Lowest exciton level of a Coulomb chain: a wrong attempt and its repair

The first calculation below is wrong. It takes the lowest level of a half-chain for the ground state of the whole chain, and so underestimates the binding at every coupling.

The model

Let x = 0, ±1, ±2, … be the electron–hole separation in lattice spacings, t > 0 the hopping of this coordinate, g > 0 the Coulomb strength and U the finite attraction when both particles share a site. I define H by

−t[ψ(x+1) + ψ(x−1)] − (g/|x|)ψ(x) = Eψ(x) for x ≠ 0,  (1)

−t[ψ(1) + ψ(−1)] − Uψ(0) = Eψ(0).  (2)

The free band starts at −2t, so the binding energy is B = −2t − E. I follow the crossover from a Wannier exciton, spread over many separations, to a Frenkel exciton, concentrated at x = 0, through g/t = 0.1, 1 and 10. My measure of it is the weight P₀ of the normalised state at x = 0. For the on-site value I assume U = 2g; all numbers belong to this model.

Below the band I write E = −2t cosh κ with κ > 0, z = exp(−κ) and ν = g/(2t sinh κ). For x ≥ 1, equation (1) becomes

ψ(x+1) + ψ(x−1) = [z + 1/z − ν(1/z − z)/x] ψ(x).  (3)

The wrong attempt

I argue as follows.

(W) H is symmetric under x → −x, so I lose nothing by keeping x ≥ 1 and closing the half-chain with ψ(0) = 0. Since U multiplies ψ(0), it drops out.

I put ψ(x) = x zˣ y(x−1), m = x − 1 and c = z². Then (3) reads

c(m+2) y(m+1) − [m + (m+2)c] y(m) + m y(m−1) = (ν−1)(c−1) y(m).

For ν = n = 1, 2, … this is the difference equation of the Meixner polynomial Mₙ₋₁(m; 2, c) = ₂F₁(1−n, −m; 2; 1 − 1/c). Hence

sinh κₙ = g/(2tn),  Eₙ = −√(4t² + g²/n²),

ψₙ(x) = x exp(−κₙx) Mₙ₋₁(x−1; 2, exp(−2κₙ)).  (4)

For g ≪ t the binding Bₙ = −2t − Eₙ tends to g²/(4tn²). The function ψ₁ = x exp(−κ₁x) has no node on the half-chain, so I announce the wrong answer: the exciton ground state is bound by

B₁ = √(4t² + g²) − 2t, whatever U is.  (wrong as the ground state)

At the three couplings this gives B₁/t = 0.00250, 0.236 and 8.20.

The symptom

My supposed ground state has P₀ = 0 at every coupling. As g/t grows it contracts onto |x| = 1 and never becomes a Frenkel exciton. Worse, at g/t = 10 its energy is E₁ = −10.2t, while the trial state |0⟩, located on x = 0, has ⟨0|H|0⟩ = −U = −20t. By the variational principle no trial state can lie below the ground state.

The contradiction extends to all couplings. Take the normalised even function φ(x) ∝ |x| exp(−κ₁|x|). It obeys (1) with E = E₁ and vanishes at x = 0, so ⟨φ|H|φ⟩ = E₁. It fails (2), however, and the residue is ⟨0|H|φ⟩ = −2tφ(1) = −b. With c₁ = exp(−2κ₁), the sum of x²c₁ˣ over x ≥ 1 is c₁(1+c₁)/(1−c₁)³, which gives

b² = 2t²(1−c₁)³/(1+c₁).

Diagonalising H in the space of the orthonormal pair |0⟩ and φ, I find the lower value

E_var = (E₁ − U)/2 − √[(E₁ + U)²/4 + b²].  (5)

Because b ≠ 0, this lies below E₁ for every finite U. At my three couplings it shows that the ground-state binding is at least 0.00300t, 0.714t and 18.2t, each above the announced value.

The faulty line

The fault is (W). Reflection symmetry splits the problem into two half-chain problems, with different conditions at the origin.

Odd states have ψ(0) = 0 and ψ(−1) = −ψ(1). They satisfy (2) identically, so (4), continued as an odd function, is correct for them and is independent of U.

Even states have ψ(−1) = ψ(1), and (2) becomes

−2tψ(1) − Uψ(0) = Eψ(0).  (6)

If ψ(0) vanished, (6) would force ψ(1) = 0, and (3) would then make ψ vanish everywhere. Every even eigenstate therefore has ψ(0) ≠ 0, and (W) discarded them all. The hopping elements are negative and connect all sites, so by the Perron–Frobenius theorem the ground state is nondegenerate and can be chosen positive. It is even, and I had thrown it away.

The mended derivation

I need the decaying solution of (3) without the condition ψ(0) = 0. By (5) the ground state lies below E₁, so κ > κ₁ and 0 < ν < 1. For this range I define

w(r) = [(1 − z²r)/(1 − r)]^ν,

f(x) = x zˣ ∫₀¹ r^(x−1) w(r) dr for x ≥ 1,  f(0) = 1.  (7)

With p(r) = (1 − r)(1 − z²r), the weight obeys p w′ = ν(1 − z²)w, and therefore

d/dr [r^(x−1) p w] = [(x−1)r^(x−2) − (1+z²)x r^(x−1) + z²(x+1)rˣ + ν(1−z²)r^(x−1)] w.

I integrate from 0 to 1 and multiply by z^(x−1). The bracket on the left vanishes at r = 1 because ν < 1. For x ≥ 2 it also vanishes at r = 0, and the result is (3) for f. For x = 1 the first term on the right is absent, but the left side integrates to −1, which supplies the term f(0) = 1. Thus f solves (3) for all x ≥ 1.

Since w ≤ (1 − r)^(−ν), I have 0 < f(x) ≤ x zˣ/(1 − ν) for x ≥ 1, so f is square-summable. Euler's integral for the hypergeometric function turns (7) into

f(x) = zˣ [x! Γ(1−ν)/Γ(x+1−ν)] ₂F₁(−ν, x; x+1−ν; z²).  (8)

Inserting ψ(x) = f(|x|) in (6) gives U = 2t[cosh κ − f(1)], that is

U/(2t) = cosh κ − [z/(1−ν)] ₂F₁(−ν, 1; 2−ν; z²).  (9)

The right side is continuous for κ > κ₁. It tends to +∞ as κ → ∞, where f(1) → 0. It tends to −∞ as κ → κ₁, where ν → 1 and f(1) ≥ z(1−z²)^ν/(1−ν) diverges. A root κ₀ therefore exists for every finite U. It is unique, because two roots would give two positive eigenfunctions of different energy, which cannot be orthogonal. The ground state has

E₀ = −2t cosh κ₀,  B₀ = 2t(cosh κ₀ − 1),  P₀ = 1/[1 + 2Σ f(x)²],  (10)

with the sum over x ≥ 1.

The wrong answer is recovered in the limit U → −∞, an infinitely repulsive origin. In writing (W) I had replaced the most attractive site of my model by a wall. Deleting |0⟩ from the even sector leaves the half-chain Hamiltonian, so by eigenvalue interlacing the second even level cannot lie below E₁. What I had called the ground state is the first excited level.

The size of the error

I solve (9) with U = 2g and evaluate (10) using (8).

g/t | wrong B₁/t | correct B₀/t | (B₀ − B₁)/t | B₀/B₁ | P₀
0.1 | 0.00250 | 0.0498 | 0.0473 | 19.9 | 0.144
1 | 0.236 | 1.16 | 0.927 | 4.93 | 0.544
10 | 8.20 | 18.2 | 10.0 | 2.22 | 0.981

The wrong attempt misses 95%, 80% and 55% of the binding. Among the three cases the absolute error is largest at the Frenkel end, but the relative error is largest at the Wannier end, although P₀ is smallest there. The rise of P₀ from 0.144 to 0.981 is the crossover that the odd sector, with P₀ = 0, could not show.

For g/t → ∞ at fixed U/g > 1, the root of (9) has z ≈ t/U and ν ≈ g/U. Then f(1) ≈ t/(U − g), and

E₀ ≈ −U − 2t²/(U − g).

Since E₁ ≈ −g in the same limit, B₀/B₁ tends to U/g, and the error persists however strong the coupling.

To isolate the dependence on the on-site value, I repeat the calculation with a second assumed ratio, U/g = 1. The ground-state bindings become B₀/t = 0.0370, 0.736 and 9.49, each smaller than before, while the levels (4) do not move. Direct diagonalisation of (1) and (2) on a finite chain centred on x = 0 reproduces all six values of B₀. The odd Meixner series is fixed by g and t, whereas the lowest exciton level needs U as well and follows from (9).

The wrong answer B₁ lies below the true binding B₀ at every coupling, and by the largest factor at the Wannier end, as I show by plotting both against g/t on logarithmic axes, with U/g held at 2 and at 1. The variational bound from (5), drawn for U = 2g, nearly meets B₀ at g/t = 10 but recovers little of the missing binding at g/t = 0.1.

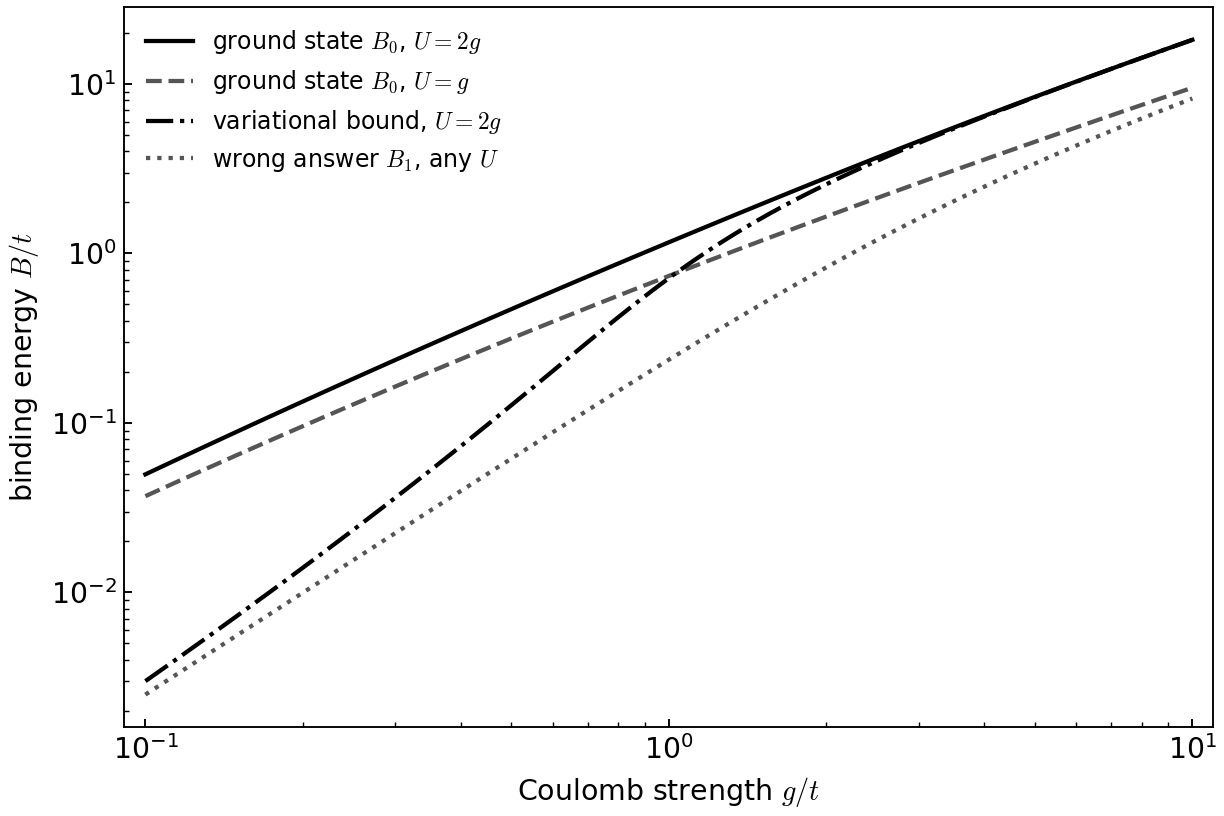

